# The Nozières–Schmitt-Rink thermodynamic potential

The Nozières–Schmitt-Rink (NSR) scheme adds to the grand potential of an ideal Fermi gas the contribution of repeated two-particle scattering in the medium. We express this contribution through a phase shift, recover from it the second virial coefficient and the gas of free dimers, and show that in two dimensions the scheme gives no pairing transition at any positive temperature.

## Premises

Set $\hbar=k_B=1$ and $\beta=1/T$, with $T>0$. Fermions of mass $m$ with two spin states move in a periodic plane of area $A$, and the limit $A\to\infty$ turns momentum sums into integrals. Both spin states have the chemical potential $\mu$ and the fugacity $z=e^{\beta\mu}$. With $\xi_{\mathbf k}=k^2/2m-\mu$, the Hamiltonian is

$$H-\mu N=\sum_{\mathbf k\sigma}\xi_{\mathbf k}c^\dagger_{\mathbf k\sigma}c_{\mathbf k\sigma}+g\sum_{\mathbf q}P^\dagger_{\mathbf q}P_{\mathbf q},\qquad P_{\mathbf q}=\frac1{\sqrt A}\sum_{k<\Lambda}c_{\mathbf q/2-\mathbf k,\downarrow}\,c_{\mathbf q/2+\mathbf k,\uparrow}. \tag{1}$$

The coupling is attractive, $g<0$, and $\Lambda$ cuts off the relative momentum. A pair has the relative energy $E=k^2/m$, at most $E_\Lambda=\Lambda^2/m$, and the centre-of-mass energy $K=q^2/4m$. After an average over directions the momentum integrals become

$$\int\frac{d^2k}{(2\pi)^2}=\rho_0\int dE,\qquad \int\frac{d^2q}{(2\pi)^2}=\frac m\pi\int dK,\qquad \rho_0=\frac m{4\pi}. \tag{2}$$

For two particles in vacuum, the Schrödinger equation at energy $-\epsilon_b$ makes the momentum amplitude proportional to $1/(E+\epsilon_b)$. Inserting this amplitude back into the equation gives

$$\frac1{|g|}=\rho_0\int_0^{E_\Lambda}\frac{dE}{E+\epsilon_b}=\rho_0\ln\left(1+\frac{E_\Lambda}{\epsilon_b}\right). \tag{3}$$

Every $g<0$ therefore binds one dimer. The zero-range limit is $E_\Lambda\to\infty$ at fixed binding energy $\epsilon_b$.

With the thermal wavelength $\lambda=(2\pi/mT)^{1/2}$, the ideal gas has

$$\Omega_0=-2T\sum_{\mathbf k}\ln\left(1+e^{-\beta\xi_{\mathbf k}}\right),\qquad n_0=\frac2{\lambda^2}\ln(1+z). \tag{4}$$

The Fermi temperature of a gas of total density $n$ is $T_F=\pi n/m$. The Fermi and Bose functions are $f(x)=1/(e^{\beta x}+1)$ and $n_B(x)=1/(e^{\beta x}-1)$.

Three premises define the scheme.

1. The gas is in the normal state, and $\Omega$ is expanded about the ideal gas at the same $\mu$ and $T$.
2. The terms kept in this expansion are the closed particle–particle ladders built from free propagators.
3. The density is $n=-A^{-1}\partial\Omega/\partial\mu$. The transition temperature $T_c$ is the temperature at which, for the given $n$, the static ladder vertex diverges (the Thouless criterion).

## The pair propagator

Write $\xi_\pm=\xi_{\mathbf q/2\pm\mathbf k}$, $f_\pm=f(\xi_\pm)$ and $x=\xi_++\xi_-=E+K-2\mu$. For imaginary times $0<\tau<\beta$, Wick's theorem gives

$$\chi(q,\tau)=\langle P_{\mathbf q}(\tau)P^\dagger_{\mathbf q}(0)\rangle_0=\frac1A\sum_{\mathbf k}(1-f_+)(1-f_-)\,e^{-x\tau}.$$

Multiply by $e^{i\nu_l\tau}$, where $\nu_l=2\pi lT$ is a bosonic Matsubara frequency, and integrate from $0$ to $\beta$. The exponential yields $(1-e^{-\beta x})/(x-i\nu_l)$. Since $(1-f_\pm)e^{-\beta\xi_\pm}=f_\pm$,

$$(1-f_+)(1-f_-)\left(1-e^{-\beta x}\right)=1-f_+-f_-. \tag{5}$$

Replacing $i\nu_l$ by a complex frequency $w$, we obtain

$$\chi(q,w)=\frac1A\sum_{\mathbf k}\frac{1-f_+-f_-}{\xi_++\xi_--w}=\int dx\,\frac{\rho(q,x)}{x-w}. \tag{6}$$

The spectral density is $\rho=\rho_0[1-F_q(E)]$ for $0<E<E_\Lambda$ and zero elsewhere. Here $F_q(E)$, the average of $f_++f_-$ over the direction of $\mathbf k$, describes Pauli blocking. By Eq. (5), $\rho$ has the sign of $x$ and is $O(x)$ near $x=0$. Thus $\rho/x$ is bounded and non-negative, and

$$|\chi(q,i\nu_l)|\le\int dx\,\frac{\rho(q,x)}{x}=\chi(q,0). \tag{7}$$

## Summing the ladders

Let $V$ be the interaction term of Eq. (1). The linked-cluster theorem states that

$$\Omega-\Omega_0=-T\sum_{j\ge1}\frac{(-1)^j}{j!}\int_0^\beta d\tau_1\cdots d\tau_j\,\langle \mathcal T\,V(\tau_1)\cdots V(\tau_j)\rangle_{0,\rm conn},$$

where $\mathcal T$ orders the imaginary times. A closed ladder is a contraction in which both fermions of each $P$ are contracted with those of a single $P^\dagger$. Each such double contraction is a factor $\chi$, and connectedness arranges the $j$ vertices in one ring. There are $(j-1)!$ directed rings of $j$ labelled vertices, all of equal value.

Momentum conservation gives every link of a ring the same $\mathbf q$. The time integrals form a cyclic convolution, which equals $\sum_l\chi(q,i\nu_l)^j$. The term of order $j$ is consequently $-(T/j)\sum_{\mathbf q,l}(-g\chi)^j$. For $j=1$, the operator order $P^\dagger P$ requires $\tau=0^-$, which supplies a factor $e^{i\nu_l0^+}$.

By Eq. (7), the series in $j$ converges at every frequency if

$$|g|\,\chi(q,0)<1\quad\text{for all }q. \tag{8}$$

Under this stability condition it sums to a logarithm:

$$\Omega=\Omega_0+T\sum_{\mathbf q,l}e^{i\nu_l0^+}\ln D(q,i\nu_l),\qquad D=1+g\chi. \tag{9}$$

The open ladder, or pair vertex, is the geometric series $\Gamma=g-g^2\chi+g^3\chi^2-\cdots=g/D$. Hence

$$\Gamma^{-1}=\frac1g+\chi,\qquad D=|g|\left(-\Gamma^{-1}\right). \tag{10}$$

The Thouless criterion marks the point at which condition (8) ceases to hold.

## The phase-shift form

To convert the frequency sum into an integral along the real axis, we need the analytic structure of $\ln D$. Insert $1/(x-w)=1/x+w/[x(x-w)]$ into Eq. (6), divide $D$ by $w$, and take the imaginary part:

$$\operatorname{Im}\frac{D(q,w)}{w}=-\operatorname{Im}w\left[\frac{D(q,0)}{|w|^2}+|g|\int dx\,\frac{\rho(q,x)}{x\,|x-w|^2}\right]. \tag{11}$$

The bracket is positive whenever $D(q,0)\ge0$, so $D$ has no zero off the real axis. In the upper half-plane $\arg(D/w)$ lies between $-\pi$ and $0$, while $\arg w$ lies between $0$ and $\pi$. Their sum, $\arg D$, stays between $-\pi$ and $\pi$. The principal logarithm of $D$ is therefore analytic there, and by complex conjugation also in the lower half-plane.

Define the **in-medium pair phase shift** as the boundary value on this branch,

$$\delta(q,\omega)=-\arg D(q,\omega+i0)=-\arg\left[-\Gamma^{-1}(q,\omega+i0)\right]. \tag{12}$$

The two forms agree because $|g|$ is positive. Setting $\arg w=0$ or $\pi$ in the bounds above shows that $0\le\delta\le\pi$ for $\omega>0$ and $-\pi\le\delta\le0$ for $\omega<0$. Moreover, $\operatorname{Im}D=-\pi|g|\rho(q,\omega)$ and $D(q,0)>0$, so $\delta=O(\omega)$ near zero frequency. The product $n_B\delta$ is thus non-negative and bounded at the pole of $n_B$.

At finite cutoff, $\ln D$ decays as $1/w$ at infinity, and its discontinuity across the real axis is $-2i\delta$. Cauchy's formula then gives

$$\ln D(q,w)=-\int\frac{d\omega}{\pi}\,\frac{\delta(q,\omega)}{\omega-w}.$$

This extends to $w=0$ because $\delta=O(\omega)$. The remaining frequency sum is

$$T\sum_l\frac{e^{i\nu_l0^+}}{\omega-i\nu_l}=n_B(\omega),$$

since the left side is the Fourier series of $e^{-\omega\tau}/(1-e^{-\beta\omega})$ on $0<\tau<\beta$, evaluated at $\tau\to\beta^-$. Substituting the last two equations into Eq. (9) gives the **NSR thermodynamic potential**:

$$\boxed{\;\Omega=\Omega_0-\sum_{\mathbf q}\int_{-\infty}^{\infty}\frac{d\omega}{\pi}\,n_B(\omega)\,\delta(q,\omega)\;} \tag{13}$$

It holds for the Hamiltonian (1) under premises 1 and 2 and condition (8), and it implies $\Omega\le\Omega_0$.

To first order in $g$ at fixed cutoff, $\delta=\pi|g|\rho$. Equation (5) is equivalent to $(1-f_+-f_-)\,n_B(x)=f_+f_-$, so Eq. (13) becomes $\Omega-\Omega_0=(g/A)\sum_{\mathbf q,\mathbf k}f_+f_-=\langle V\rangle_0$. This is the result of first-order perturbation theory.

## The zero-range limit

Measure the frequency from the two-particle threshold by $s=w+2\mu-K$, and define $M=-\Gamma^{-1}/\rho_0$. Eliminating $g$ with Eq. (3) gives

$$M(q,w)=\int_0^{E_\Lambda}dE\left[\frac1{E+\epsilon_b}-\frac{1-F_q(E)}{E-s}\right].$$

The logarithms of the cutoff cancel, and $F_q$ decays exponentially with $E$. For $E_\Lambda\to\infty$, therefore,

$$M(q,w)=\ln\frac{-s}{\epsilon_b}+\int_0^\infty dE\,\frac{F_q(E)}{E-s},\qquad \delta=-\arg M(q,\omega+i0). \tag{14}$$

For real $s<-\epsilon_b$ both terms are positive, so $\delta$ vanishes for $\omega<K-2\mu-\epsilon_b$. Together with $|\delta|\le\pi$, this lets the Bose factor cut off both integrals in Eq. (13) exponentially. The potential has a finite zero-range limit, which we use from here on.

### Order $z^2$: the Beth–Uhlenbeck formula

Let $z\to0$ at fixed $T$, $\epsilon_b$ and $s$. Then $F_q=O(z)$, and $M$ tends to $\ln(-s/\epsilon_b)$. Just above the real axis this function is negative for $-\epsilon_b<s<0$ and equals $\ln(s/\epsilon_b)-i\pi$ for $s>0$. The phase tends to

$$\delta_0(s)=\begin{cases}0,&s<-\epsilon_b,\\ \pi,&-\epsilon_b<s<0,\\ \dfrac\pi2-\arctan\dfrac{\ln(s/\epsilon_b)}{\pi},&s>0.\end{cases} \tag{15}$$

The step at $-\epsilon_b$ represents the dimer. For $s>0$ the vertex is the two-body transition matrix $-(4/m)/(\cot\delta_0-i)$, which identifies $\delta_0$ as the scattering phase shift in vacuum.

Define the virial coefficients by $\Omega=-2AT\lambda^{-2}\sum_jb_jz^j$. Expanding Eq. (4) gives the ideal values $b_1=1$ and $b_2=-1/4$. In Eq. (13) the Bose factor is $z^2e^{-\beta(s+K)}+O(z^4)$, and by Eq. (2) the momentum integral of $e^{-\beta K}$ is $mT/\pi=2/\lambda^2$. The interaction therefore changes $b_2$ by

$$\Delta b_2=\beta\int_{-\epsilon_b}^\infty\frac{ds}{\pi}\,e^{-\beta s}\delta_0(s).$$

The interval $s<0$ contributes $e^{\beta\epsilon_b}-1$. Integration by parts over $s>0$ produces the boundary term $\delta_0(0^+)/\pi=1$, which cancels the $-1$. What remains is the Beth–Uhlenbeck formula,

$$\Delta b_2=e^{\beta\epsilon_b}+\int_0^\infty\frac{dE}{\pi}\,e^{-\beta E}\frac{d\delta_0}{dE}=e^{\beta\epsilon_b}-\int_0^\infty\frac{dE}{E}\,\frac{e^{-\beta E}}{\pi^2+\ln^2(E/\epsilon_b)}. \tag{16}$$

### Strong binding: free dimers

Now let $\epsilon_b\to\infty$ at fixed $T$ and fixed dimer chemical potential $\mu_d=2\mu+\epsilon_b<0$. Again $z\to0$, so $\Omega_0$ and $F_q$ vanish. The phase jumps to $\pi$ at $\omega=K-\mu_d$, while the continuum recedes to infinite frequency. Equation (13) becomes

$$\Omega=-\sum_{\mathbf q}\int_{K-\mu_d}^\infty d\omega\,n_B(\omega)=T\sum_{\mathbf q}\ln\left(1-e^{-\beta(K-\mu_d)}\right). \tag{17}$$

This is an ideal gas of bosons of mass $2m$, and the Thouless criterion reads $\mu_d=0$.

If the sum in Eq. (17) runs over three-dimensional momenta, the dimer density at $\mu_d=0$ is finite: $n/2=\zeta(3/2)(mT/\pi)^{3/2}$. With the three-dimensional relation $n=(2mT_F)^{3/2}/3\pi^2$, the ratio $T_c/T_F=2\pi[6\pi^2\zeta(3/2)]^{-2/3}$ equals 0.218. In the plane, differentiation of Eq. (17) gives instead

$$n=-\frac4{\lambda^2}\ln\left(1-e^{\beta\mu_d}\right),\qquad \mu_d=T\ln\left(1-e^{-T_F/2T}\right). \tag{18}$$

Here $\mu_d$ is negative at every $T>0$, so the criterion is not met. We next extend this conclusion to arbitrary binding energy.

## The Thouless criterion in the plane

Introduce $G_{\mathbf k,n}=1/(i\omega_n-\xi_{\mathbf k})$ with $\omega_n=(2n+1)\pi T$, where the index $n$ runs over the integers. The fermionic Matsubara sum of $T\,G_{\mathbf k+\mathbf q/2,n}G^*_{\mathbf k-\mathbf q/2,n}$ is $(1-f_+-f_-)/(\xi_++\xi_-)$, the summand of Eq. (6) at $w=0$. Shifts of the momentum variable produce boundary terms that vanish as $\Lambda\to\infty$, so completing the square gives

$$M(q,0)-M(0,0)=\frac{T}{2\rho_0A}\sum_{\mathbf k,n}\left|G_{\mathbf k+\mathbf q/2,n}-G_{\mathbf k-\mathbf q/2,n}\right|^2. \tag{19}$$

The right side is positive for $q\ne0$. Condition (8) is thus equivalent to $a\equiv M(0,0)>0$, and the instability first appears at zero pair momentum.

At $q=0$ we have $1-F_0(E)=\tanh y$ with $y=(E-2\mu)/4T$. Split the integral over $y$ at zero and use $\int_0^Y dy\,\tanh y/y=\ln(4e^\gamma Y/\pi)+o(1)$ for $Y\to\infty$, where $\gamma$ is Euler's constant. The cutoff drops out, leaving

$$a(\mu,T)=\ln\frac{\pi T}{e^\gamma\epsilon_b}-\int_0^{\mu/2T}dy\,\frac{\tanh y}{y},\qquad u\equiv-\frac{\partial a}{\partial\mu}=\frac{\tanh(\mu/2T)}{\mu}>0. \tag{20}$$

As $\mu$ increases through the real line, $a$ falls monotonically from $+\infty$ to $-\infty$. For each $T>0$ it has one zero, $\mu_c(T)$, and Eq. (13) applies for $\mu<\mu_c(T)$.

For $\mu\gg T$, Eq. (20) gives $a\simeq\ln[\pi^2T^2/(2e^{2\gamma}\mu\epsilon_b)]$. If the density is identified with $n_0$, then $\mu\simeq T_F$, and for $\epsilon_b\ll T_F$ the zero of $a$ lies at the mean-field temperature

$$T_{\rm MF}=\frac{e^\gamma}{\pi}\sqrt{2\epsilon_bT_F}. \tag{21}$$

By Eq. (3), $\epsilon_b\simeq E_\Lambda e^{-1/(\rho_0|g|)}$, so $T_{\rm MF}$ contains the Bardeen–Cooper–Schrieffer exponential $e^{-1/(2\rho_0|g|)}$. Premise 3, however, requires the density that follows from the whole of $\Omega$.

To find that density near $\mu_c$ we need $M(q,0)$ at small $q$. The difference in Eq. (19) is then $(\mathbf k\cdot\mathbf q/m)\,G_{\mathbf k,n}^2$. With $\epsilon=k^2/2m$, the angular average of $(\mathbf k\cdot\mathbf q/m)^2$ is $4\epsilon K$, and the momentum measure is $2\rho_0\,d\epsilon$. Hence

$$M(q,0)=a+cK+O(K^2),\qquad c=4T\sum_n\int_0^\infty\frac{\epsilon\,d\epsilon}{[\omega_n^2+(\epsilon-\mu)^2]^2}>0. \tag{22}$$

For $\omega_n>0$ the integral equals $1/(2\omega_n^2)+\mu[\pi/2+\arctan(\mu/\omega_n)]/(2\omega_n^3)$. Negative frequencies contribute equally, and $\sum_{n\ge0}\omega_n^{-2}=1/(8T^2)$, so

$$c=\frac1{2T}+4T\mu\sum_{n\ge0}\frac{\pi/2+\arctan(\mu/\omega_n)}{\omega_n^3}. \tag{23}$$

This coefficient is finite at every $T>0$.

## The number equation and $T_c=0$

The factor $|g|\rho_0$ between $D$ and $M$ does not depend on $\mu$. Differentiating Eq. (9) therefore gives

$$n=n_0-\frac{mT}{\pi}\int_0^\infty dK\sum_le^{i\nu_l0^+}\,\frac{\partial_\mu M(q,i\nu_l)}{M(q,i\nu_l)}. \tag{24}$$

Let $\mu$ approach $\mu_c$ from below at fixed $T$. By Eq. (11), the denominators with $l\ne0$ remain nonzero even at $a=0$. By Eq. (19), so do those with $l=0$ and $K\ge K_0$, for any fixed $K_0>0$. At large $|l|$, $M$ approaches the vacuum logarithm of Eq. (14), which is regular at $\mu_c$, and large $K$ is cut off by the Bose factor in Eq. (13). All these parts of Eq. (24) stay bounded.

The remaining part has $l=0$ and $K<K_0$. For small $K_0$, Eqs. (20) and (22) give it, up to bounded terms, as

$$\frac2{\lambda^2}\int_0^{K_0}\frac{u\,dK}{a+cK}=\frac{2u}{c\lambda^2}\ln\left(1+\frac{cK_0}{a}\right).$$

Since $a\simeq u(\mu_c-\mu)$ near the zero,

$$n=n_*\ln\frac{T}{\mu_c-\mu}+O(1),\qquad n_*=\frac{2u}{c\lambda^2}\bigg|_{\mu=\mu_c}>0, \tag{25}$$

where $O(1)$ denotes terms bounded as $\mu\to\mu_c$. For strong binding, $M(q,0)\to\ln[(K-2\mu)/\epsilon_b]$ gives $u/c=2$, and Eq. (25) reproduces the coefficient $4/\lambda^2$ of Eq. (18).

The density is continuous for $\mu<\mu_c$, vanishes as $\mu\to-\infty$, and diverges as $\mu\to\mu_c$. Every finite density is therefore reached at some $\mu<\mu_c$, and none at $\mu_c$. The Thouless criterion and the number equation have no common solution at $T>0$, whatever the value of $\epsilon_b>0$. Under premises 1–3, the two-dimensional gas has

$$T_c=0.$$

The logarithm responsible for this result comes from Eq. (2): in the plane, the density of pair states stays constant as $K\to0$.

## Numerical illustration

Take a model gas of atoms of mass 6 amu at a temperature of 10⁻⁷ K, with an assumed binding energy $\epsilon_b/k_B$ of 2 × 10⁻⁷ K. Then $\beta\epsilon_b$ is 2, and the thermal wavelength $(2\pi\hbar^2/mk_BT)^{1/2}$ is 2.25 × 10⁻⁴ cm. At low fugacity, Eq. (16) gives $\Delta b_2$ = 7.00, made up of 7.39 from the dimer and −0.391 from the continuum. The full coefficient $b_2$ is 6.75.

The zero of Eq. (20) lies at $\mu_c/T$ = −0.252, or $z_c$ = 0.777, so $\mu$ is negative throughout the stable range. For $\mu<0$ the factor $1-F_0(E)$ is positive at all $E\ge0$. Below threshold, $M(0,\omega)$ then decreases monotonically with $s$, from a positive value at $s=-\epsilon_b$ to $-\infty$ as $s\to0^-$. Its single zero, $s=-B$, defines the binding energy in the medium. By Eq. (14),

$$\ln\frac{B}{\epsilon_b}+\int_0^\infty dE\,\frac{2f(E/2-\mu)}{E+B}=0.$$

The phase $\delta(0,\omega)$ jumps from $0$ to $\pi$ at $\omega_0=-2\mu-B$. Solving for $B$ at three fugacities gives the following values.

| $z$ | $a$ | $B/\epsilon_b$ | $\omega_0/T$ |
|---|---|---|---|
| 0.1 | 0.895 | 0.885 | 2.83 |
| 0.4 | 0.322 | 0.582 | 0.669 |
| 0.777 | 0 | 0.252 | 0 |

As the fugacity rises, Pauli blocking weakens the binding, and the step in the phase moves down to the pole of $n_B$, which it reaches at $z_c$.

At $\mu_c$ the ideal-gas density of Eq. (4) is 2.26 × 10⁷ cm$^{-2}$. With the pair term omitted from Eq. (24), a gas of this density would meet the Thouless criterion at the chosen temperature. With the pair term included, Eqs. (20) and (23) give $uT$ = 0.497 and $cT$ = 0.449 at $\mu_c$, so that $n_*\lambda^2$ = 2.22 and $n_*$ = 4.36 × 10⁷ cm$^{-2}$.

In the limit $\mu\to\mu_c$, each tenfold reduction of $\mu_c-\mu$ adds $n_*\ln10$ = 1.00 × 10⁸ cm$^{-2}$ to the density, which is 4.43 times the entire ideal-gas density at $\mu_c$. The model gas thus accommodates any finite density at this temperature with $\mu<\mu_c$, and within the NSR scheme it remains normal.

Where do the added particles go as $\mu$ approaches $\mu_c$? The plot compares, at $\beta\epsilon_b$ = 2, the ideal-gas density $n_0$ with the singular pair term $(2u/c\lambda^2)\ln(1+cK_0/a)$ of Eq. (24) for $K_0/T$ = 0.1 and 0.01, leaving out the bounded remainder. While $n_0\lambda^2$ levels off at 1.15, the pair term keeps rising, in the limit by 5.10$/\lambda^2$ per decade for either $K_0$, so the added particles go into the pairs of lowest momentum.

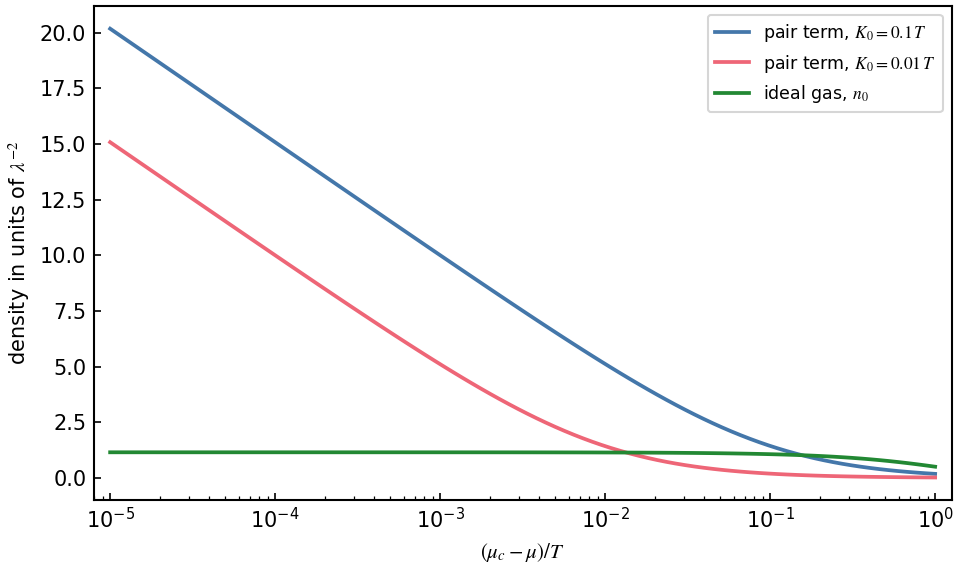

